# Quantum sum rules over Airy zeros

## Statement

The Airy function $\operatorname{Ai}(s)$ is the solution of $\operatorname{Ai}''(s)=s\operatorname{Ai}(s)$ that decays as $s\to+\infty$. Write its zeros as $a_1>a_2>\dots$ and put $z_n=|a_n|=-a_n$. For a fixed index $n\ge1$ define

$$\Delta_{mn}=z_m-z_n,\qquad S_p(n)=\sum_{m\ne n}\frac{1}{\Delta_{mn}^{\,p}},\tag{1}$$

where $m$ runs over all positive integers except $n$. Then, for every $n$,

$$\boxed{S_2=\frac{z_n}{3},\qquad S_3=\frac14,\qquad S_4=\frac{z_n^2}{45},\qquad S_5=\frac{z_n}{36}.}\tag{2}$$

The order of the indexes in $\Delta_{mn}$ matters for odd $p$: zeros with $m>n$ contribute positive terms and zeros with $m<n$ negative ones.

The $z_n$ are the scaled energy levels of a particle in a linear potential bounded by a hard wall. For that system the four formulas express, in order, momentum closure, the Thomas–Reiche–Kuhn (TRK) rule, position closure and the second-order Stark shift. The first derivation below follows this reading. The second obtains the same formulas from the factorisation of an entire function.

### Properties of the Airy function

Three standard properties are taken as known. The function $\operatorname{Ai}$ is entire and of order $3/2$. For each fixed complex $a$, $\operatorname{Ai}(x+a)$ and its derivatives decay faster than any power of $x$ as $x\to+\infty$. The zeros obey $z_m\sim(3\pi m/2)^{2/3}$ as $m\to\infty$, where $\sim$ means that the ratio of the two sides tends to 1.

All the zeros in the complex plane are real and negative. If $\operatorname{Ai}(a)=0$, the function $v(x)=\operatorname{Ai}(x+a)$ satisfies $-v''+xv=-av$ with $v(0)=0$. Multiplication by $v^*$ and integration by parts give

$$\int_0^\infty\left(|v'|^2+x|v|^2\right)dx=-a\int_0^\infty|v|^2\,dx,$$

so $-a$ is real and positive. The zeros are simple, because a solution of the Airy equation that vanishes together with its derivative at one point vanishes identically.

The terms of $S_p$ fall off as $m^{-2p/3}$. The sums therefore converge absolutely for $p\ge2$, while $S_1$ diverges.

## First derivation: closure in the linear potential

### The eigenvalue problem

A particle of mass $\mu$ moves on the half-line $X>0$ in the potential $FX$, with $F>0$ and an impenetrable wall at $X=0$. Measure lengths in units of $\ell=(\hbar^2/2\mu F)^{1/3}$ and energies in units of $F\ell=\hbar^2/2\mu\ell^2$. With $x=X/\ell$ the Hamiltonian is

$$H=-\frac{d^2}{dx^2}+x,\qquad \psi(0)=0.$$

The decaying solution of $H\psi=E\psi$ is $\operatorname{Ai}(x-E)$, and the wall condition requires $E=z_n$. Fix the sign and scale of the eigenfunctions by

$$\psi_n(x)=\frac{\operatorname{Ai}(x-z_n)}{\operatorname{Ai}'(-z_n)},\qquad \psi_n(0)=0,\qquad \psi_n'(0)=1.\tag{3}$$

For real functions write $(f,g)=\int_0^\infty fg\,dx$, and define

$$D_{mn}=(\psi_m,\psi_n'),\qquad x_{mn}=(\psi_m,x\psi_n).$$

The momentum matrix element is $-iD_{mn}$ in units of $\hbar/\ell$.

### Off-diagonal matrix elements

Let $f$ be smooth and rapidly decaying, and let $H$ act on it as a differential expression. Two integrations by parts, with the wall values in (3), give Green's identity

$$\big(\psi_m,(H-z_n)f\big)=\Delta_{mn}\,(\psi_m,f)-f(0).\tag{4}$$

Three choices of $f$ supply the matrix elements.

For $f=\psi_n$ the left side and $f(0)$ vanish, so $(\psi_m,\psi_n)=0$ for $m\ne n$.

For $f=\psi_n'$, differentiation of $\psi_n''=(x-z_n)\psi_n$ gives $(H-z_n)\psi_n'=-\psi_n$. Since $f(0)=1$, equation (4) becomes

$$(\psi_m,\psi_n)+\Delta_{mn}D_{mn}=1.$$

At $m=n$ this shows that the functions (3) are normalised. At $m\ne n$ it gives $D_{mn}=1/\Delta_{mn}$. The diagonal element $D_{nn}$ is zero, being the integral of the derivative of $\psi_n^2/2$, which vanishes at both ends.

For $f=x\psi_n$ one has $f(0)=0$ and $(H-z_n)(x\psi_n)=-2\psi_n'$, so $\Delta_{mn}x_{mn}=-2D_{mn}$. Altogether,

$$D_{mn}=\frac{1}{\Delta_{mn}},\qquad x_{mn}=-\frac{2}{\Delta_{mn}^2}\qquad(m\ne n).\tag{5}$$

### Diagonal matrix elements

The density $\rho=\psi_n^2$ has $\rho'=2\psi_n\psi_n'$ and $\rho''=2\psi_n'^2+2(x-z_n)\rho$. One more derivative gives

$$\rho'''=4(x-z_n)\rho'+2\rho.$$

Multiply by $x^j$, with $j=1$ or $2$, and integrate. The left side vanishes after integration by parts, because $\rho(0)=\rho'(0)=0$. With $\langle x^j\rangle=\int_0^\infty x^j\rho\,dx$, the right side gives

$$0=-(4j+2)\langle x^j\rangle+4jz_n\langle x^{j-1}\rangle.$$

Starting from $\langle x^0\rangle=1$, and taking the kinetic energy as the total energy less $\langle x\rangle$, one finds

$$\langle x\rangle=\frac{2z_n}{3},\qquad\langle x^2\rangle=\frac{8z_n^2}{15},\qquad(\psi_n',\psi_n')=\frac{z_n}{3}.\tag{6}$$

### The four sums

With the wall condition $H$ is self-adjoint, and its potential grows without bound. Its spectrum is therefore discrete and its eigenfunctions are complete. For square-integrable $f$ and $g$, closure takes the form of Parseval's identity,

$$(f,g)=\sum_{m=1}^\infty(f,\psi_m)(\psi_m,g).\tag{7}$$

**Momentum closure.** Put $f=g=\psi_n'$. The term $m=n$ vanishes, and (5) and (6) give

$$\frac{z_n}{3}=\sum_{m\ne n}D_{mn}^2=S_2.$$

**The TRK rule.** Put $f=x\psi_n$ and $g=-2\psi_n'$. The left side of (7) is $-\int_0^\infty x\rho'\,dx=1$. On the right, $-2D_{mn}=\Delta_{mn}x_{mn}$, so

$$1=\sum_{m\ne n}\Delta_{mn}x_{mn}^2=4S_3.$$

Hence $S_3=1/4$. When units are restored, the 1 on the left becomes $F\ell^3=\hbar^2/2\mu$, the TRK value of the energy-weighted sum.

**Position closure.** Put $f=g=x\psi_n$. The term $m=n$ is now $\langle x\rangle^2$, and moving it to the left leaves

$$\frac{8z_n^2}{15}-\frac{4z_n^2}{9}=\frac{4z_n^2}{45}=\sum_{m\ne n}x_{mn}^2=4S_4.$$

Hence $S_4=z_n^2/45$.

**The Stark shift.** An added uniform field changes the Hamiltonian to $H+\lambda x$, where $\lambda>-1$. With $\sigma=(1+\lambda)^{1/3}$, the change of variable $x\to\sigma x$ turns this operator into $\sigma^2H$. Its normalised eigenfunctions are $\sigma^{1/2}\psi_n(\sigma x)$, and its levels are

$$E_n(\lambda)=(1+\lambda)^{2/3}z_n=z_n+\frac{2z_n}{3}\lambda-\frac{z_n}{9}\lambda^2+O(\lambda^3).$$

Second-order perturbation theory equates the coefficient of $\lambda^2$ to a sum over states:

$$-\frac{z_n}{9}=-\sum_{m\ne n}\frac{x_{mn}^2}{\Delta_{mn}}=-4S_5.\tag{8}$$

Equation (8) can be proved from (7) without an appeal to the perturbation series. The derivative of the scaled eigenfunction with respect to $\lambda$ at $\lambda=0$ is

$$\chi_n=\tfrac13\left(x\psi_n'+\tfrac12\psi_n\right).$$

It vanishes at the wall, and direct differentiation shows that

$$(H-z_n)\chi_n=-\left(x-\tfrac23z_n\right)\psi_n.$$

Equation (4) then gives $(\psi_m,\chi_n)=-x_{mn}/\Delta_{mn}$ for $m\ne n$. Integration by parts gives $(x\psi_n,\psi_n')=-1/2$ and $(x^2\psi_n,\psi_n')=-\langle x\rangle$, so

$$(\psi_n,\chi_n)=0,\qquad(x\psi_n,\chi_n)=-\frac{\langle x\rangle}{6}=-\frac{z_n}{9}.$$

Parseval's identity with $f=x\psi_n$ and $g=\chi_n$ is now equation (8). Hence $S_5=z_n/36$, which completes (2).

## Second derivation: the Hadamard product

### An entire function with zeros at the differences

Fix $n$ and move the origin to the $n$th zero by defining, for complex $t$,

$$y(t)=-\frac{\operatorname{Ai}(-z_n-t)}{\operatorname{Ai}'(-z_n)},\qquad G(t)=\frac{y(t)}{t}.$$

The Airy equation becomes

$$y''=-(z_n+t)\,y,\qquad y(0)=0,\qquad y'(0)=1.\tag{9}$$

Division by $t$ removes the zero at the origin, so $G$ is entire with $G(0)=1$. Its zeros are simple and lie at $t=\Delta_{mn}$ for $m\ne n$. The shift, the reflection and the division by $t$ leave the order of growth at $3/2$.

Hadamard's theorem states that an entire function of order less than 2 is the product of its zero factors of genus one and the exponential of a polynomial of degree at most one. With $G(0)=1$ this reads

$$G(t)=e^{bt}\prod_{m\ne n}\left(1-\frac{t}{\Delta_{mn}}\right)e^{t/\Delta_{mn}},\tag{10}$$

where $b$ is a constant.

Let $r$ be the smallest of the $|\Delta_{mn}|$ with $m\ne n$. For $|t|<r$ the logarithm of each factor has a power series, whose linear term is cancelled by the accompanying exponential. The resulting double series converges absolutely, since

$$\sum_{m\ne n}\sum_{p\ge2}\frac1p\left|\frac{t}{\Delta_{mn}}\right|^p\le\frac{|t|^2S_2}{1-|t|/r}.$$

The two summations may thus be exchanged. On the branch with $\ln G(0)=0$,

$$\ln G(t)=bt-\sum_{p\ge2}\frac{S_p}{p}\,t^p.\tag{11}$$

The sums (1) are thereby fixed by the Taylor coefficients of $G$.

### Taylor coefficients from the differential equation

Write $G=\sum_{j\ge0}g_jt^j$, so that $y=\sum_{j\ge0}g_jt^{j+1}$. Comparison of the coefficients of $t^{j-1}$ in (9) gives

$$j(j+1)\,g_j=-z_n\,g_{j-2}-g_{j-3}\qquad(j\ge1),\tag{12}$$

with $g_0=1$ and $g_{-1}=g_{-2}=0$. The first coefficients are

$$g_1=0,\qquad g_2=-\frac{z_n}{6},\qquad g_3=-\frac1{12},\qquad g_4=\frac{z_n^2}{120},\qquad g_5=\frac{z_n}{120}.$$

### Comparison of the two expansions

Differentiate (11) and multiply by $G$:

$$G'(t)=G(t)\Big(b-\sum_{p\ge2}S_p\,t^{p-1}\Big).$$

The constant terms give $b=g_1=0$. The coefficients of $t^{j-1}$ then give $jg_j=-\sum_{p=2}^{j}S_p\,g_{j-p}$. With $g_0=1$ and $g_1=0$ this is the recursion

$$S_j=-jg_j-\sum_{p=2}^{j-2}S_p\,g_{j-p}\qquad(j\ge2),\tag{13}$$

in which the sum is empty for $j=2$ and $j=3$. Its first four cases are

$$\begin{aligned}
S_2&=-2g_2=\frac{z_n}{3},\\
S_3&=-3g_3=\frac14,\\
S_4&=-4g_4-S_2g_2=-\frac{z_n^2}{30}+\frac{z_n^2}{18}=\frac{z_n^2}{45},\\
S_5&=-5g_5-S_2g_3-S_3g_2=-\frac{z_n}{24}+\frac{z_n}{36}+\frac{z_n}{24}=\frac{z_n}{36}.
\end{aligned}$$

These are the formulas (2).

By induction on (12) and (13), every $S_p$ with integer $p\ge2$ is a polynomial in $z_n$ with rational coefficients. The next step, with $g_6=(10-z_n^3)/7!$, gives

$$S_6=\frac{2z_n^3}{945}+\frac1{112}.$$

## What each route assumes

Both routes use the Airy equation and the condition $\operatorname{Ai}(-z_n)=0$. Neither places a restriction on $n$.

**The closure route** rests on three premises.

1. The potential is linear on the whole half-line and the wall is impenetrable. This identifies the levels with the $z_n$ and makes an added field equivalent to a change of scale.
2. The eigenfunctions are complete, so that (7) holds with no contribution from a continuum.
3. The functions $\psi_n'$, $x\psi_n$ and $\chi_n$ are smooth and decay rapidly, so that they may be used in (4) and (7).

Of these three functions, $x\psi_n$ and $\chi_n$ satisfy the wall condition and $\psi_n'$ does not. The boundary term in (4) must therefore be kept for $\psi_n'$, and it supplies the numerator of $D_{mn}$. The route makes no use of the growth of $\operatorname{Ai}$ in the complex plane. It needs a suitable pair of functions in (7) for each power $p$.

**The product route** rests on two premises.

1. The points $-z_m$ are all the complex zeros of $\operatorname{Ai}$, and each is simple, so that (10) has one factor for each term of (1).
2. The order of $\operatorname{Ai}$ is less than 2. This excludes a further factor $e^{ct^2}$ in (10), which would add $2c$ to the value found for $S_2$.

This route needs no scalar product of different eigenfunctions, no completeness and no perturbation, and it yields all integer powers $p\ge2$ from one recursion. The result $b=0$ assigns no value to the divergent sum $S_1$, because the terms $t/\Delta_{mn}$ cancel factor by factor in the logarithm of (10).

## Large-n check with WKB zeros

### The limit

For one hard wall and one linear turning point, the Wentzel–Kramers–Brillouin (WKB) condition on the $m$th level $w_m$ is

$$\int_0^{w_m}\sqrt{w_m-x}\,dx=\left(m-\tfrac14\right)\pi,\qquad w_m=\left[\tfrac{3\pi}{2}\left(m-\tfrac14\right)\right]^{2/3}.$$

Thus $w_m\sim z_m$. Define the WKB sums

$$W_p(n)=\sum_{m\ne n}(w_m-w_n)^{-p}.$$

Their behaviour as $n\to\infty$ can be found without using (2). Take $n\ge2$ and put $\nu=n-\tfrac14$, $k=m-n$ and $u=k/\nu$. The local level spacing is $\epsilon=2w_n/3\nu=\pi/\sqrt{w_n}$. Since $w_m=w_n(1+u)^{2/3}$,

$$(w_m-w_n)^{-p}=\frac{\phi_p(u)}{(\epsilon k)^p},\qquad\phi_p(u)=\left[\frac{2u/3}{(1+u)^{2/3}-1}\right]^p=1+\frac{pu}{6}+O(u^2).$$

The function $\phi_p$ is continuous for $u\ge-1$ and grows as $u^{p/3}$ at large $u$.

**Even $p$.** Because $|u|\le|k|$, the terms of $\epsilon^pW_p$ are bounded by $C|k|^{-p}(1+|k|^{p/3})$, with $C$ independent of $n$. This bound is summable for $p\ge2$. At fixed $k$, $\phi_p\to1$, and dominated convergence gives

$$\epsilon^pW_p\to\sum_{k\ne0}k^{-p}=2\zeta(p),$$

where $\zeta$ is the Riemann zeta function. With $\zeta(2)=\pi^2/6$ and $\zeta(4)=\pi^4/90$,

$$W_2\sim\frac{w_n}{3},\qquad W_4\sim\frac{w_n^2}{45}.$$

**Odd $p\ge3$.** Split $\phi_p$ into $1$ and $\phi_p-1$. In the first part the terms $k$ and $-k$ cancel for $|k|<n$, leaving $\sum_{k\ge n}k^{-p}=O(\nu^{1-p})$. This tends to zero even after multiplication by $\nu$. The second part, multiplied by $\nu$, has the terms $k^{1-p}[\phi_p(u)-1]/u$. They are bounded by the summable sequence $C|k|^{1-p}(1+|k|^{p/3-1})$ and tend to $(p/6)k^{1-p}$. Hence

$$\nu\epsilon^pW_p\to\frac p3\,\zeta(p-1),\qquad W_p\sim\frac{p\,\zeta(p-1)}{2\pi^{p-1}}\,w_n^{(p-3)/2},$$

and in particular

$$W_3\to\frac14,\qquad W_5\sim\frac{w_n}{36}.$$

All four limits agree with (2). At leading order the even sums are those of an evenly spaced ladder with spacing $\epsilon$. The odd sums come from the term $pu/6$, which expresses that the levels above $n$ lie closer together than those below.

### Finite n

The table gives the relative deviation $\eta_p=W_p(n)/S_p(n)-1$, with $S_p$ taken from (2) and $z_n$ found as a root of $\operatorname{Ai}(-z)=0$. In $W_p$ the terms up to $m=M$ are added directly, with $M$ = 200. The rest are replaced by the integral over $m$ from $M+\tfrac12$ to infinity. Since $dm=\sqrt w\,dw/\pi$, this integral is

$$\frac1\pi\int_{w_{M+1/2}}^\infty\frac{\sqrt w\,dw}{(w-w_n)^p}.$$

| $n$ | $z_n$ | $w_n$ | $\eta_2$ | $\eta_3$ | $\eta_4$ | $\eta_5$ |
|---|---|---|---|---|---|---|
| 1 | 2.33811 | 2.32025 | −0.0081 | −0.017 | −0.025 | −0.032 |
| 3 | 5.52056 | 5.51716 | −0.0024 | 0.0032 | −0.0052 | 0.0014 |
| 10 | 12.82878 | 12.82814 | −2.0 × 10⁻⁴ | 3.1 × 10⁻⁴ | −4.0 × 10⁻⁴ | 1.0 × 10⁻⁴ |
| 30 | 26.98699 | 26.98684 | −2.2 × 10⁻⁵ | 3.3 × 10⁻⁵ | −4.2 × 10⁻⁵ | 1.1 × 10⁻⁵ |

For each power $p$ the magnitude of $\eta_p$ falls from row to row. At $n=30$ the four WKB sums agree with (2) to a relative deviation below $10^{-4}$.

Only $S_3$ stays level as $z_n$ grows: on logarithmic axes $S_2$ and $S_5$ rise in parallel with slope 1, and $S_4$ rises with slope 2. The lines are the formulas (2) with $z_n$ treated as continuous, and the points are the WKB sums $W_p$ for the four levels of the table, placed at their $z_n$. The points follow the lines even at $n=1$, where the largest deviation, that of $W_5$, is 3.2 per cent.

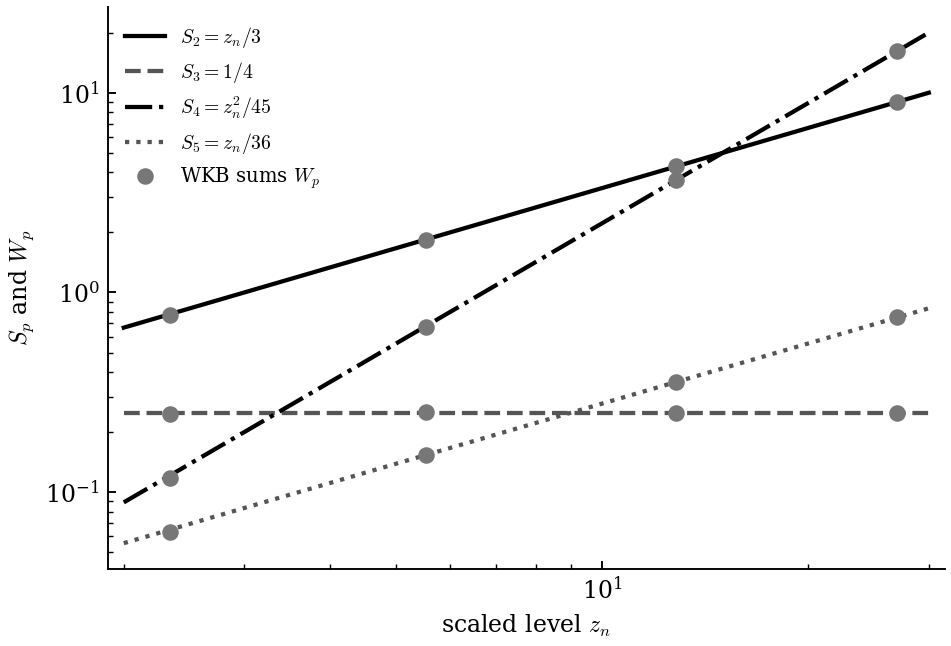

